# Which first step for a badly started NaCl calculation?

A restricted Hartree–Fock calculation (6-31G basis) starts from deliberately wrong orbitals. We must choose how to rotate occupied orbitals into empty ones. The curves show a quadratic model of the energy; the next job is to test three choices against the true Hartree–Fock energy.

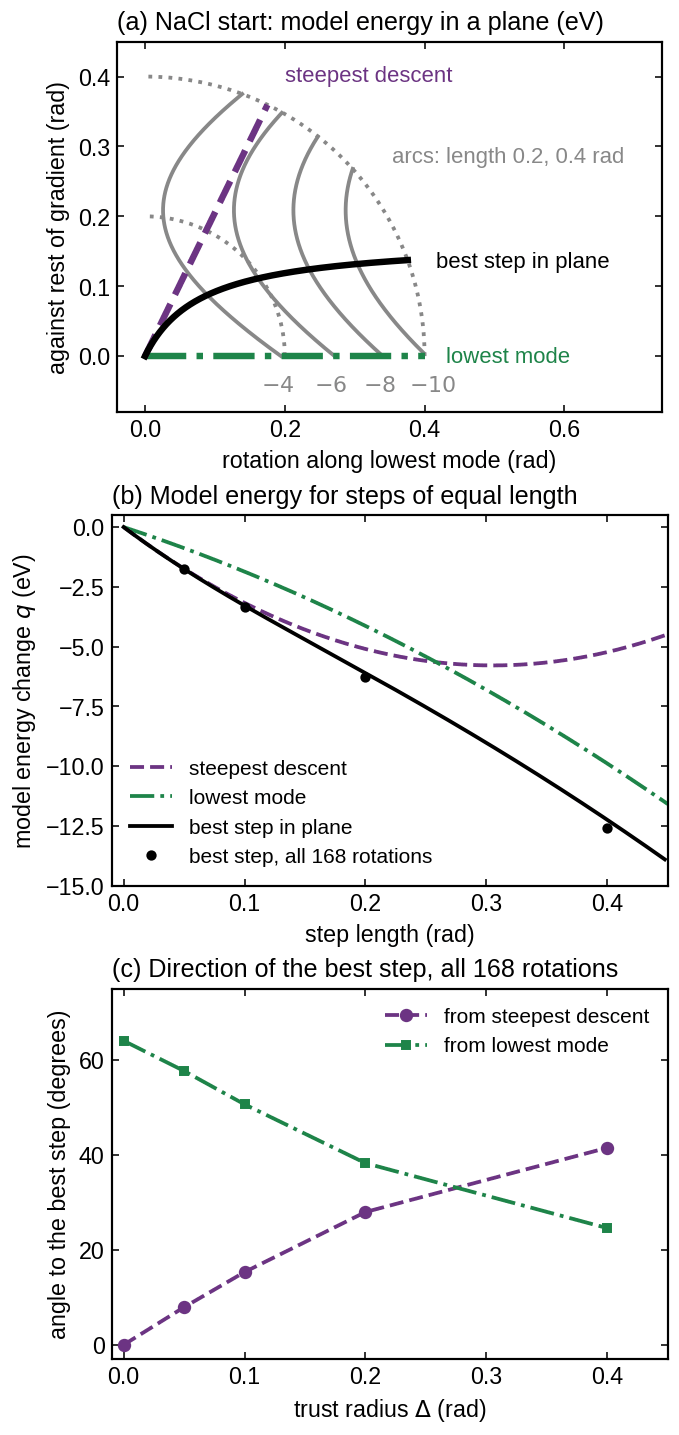

- **Steepest descent** needs only the gradient to set its direction. Up to about 0.1 rad it nearly matches the black curve in (b), so it is the economical short step.
- **The lowest mode** is the better single direction for long steps, because its energy curve bends downwards.
- **The best step in the plane** suits long steps when both directions are available. In (a) its climb slows, and most further length goes along the mode. At 0.4 rad this gains over 2 eV on the mode alone.

**Runs.** Compute the true energy for all three at 0.1 rad, 0.4 rad and the length where purple and green cross in (b). At that crossing the model rates the two equally, so any difference in true energy comes from terms beyond the quadratic.

**Decision.** At 0.4 rad, the best step using all 168 rotations truly lowers the energy by 10.65 eV. If the plane step comes within 1 eV of that, adopt it for long steps.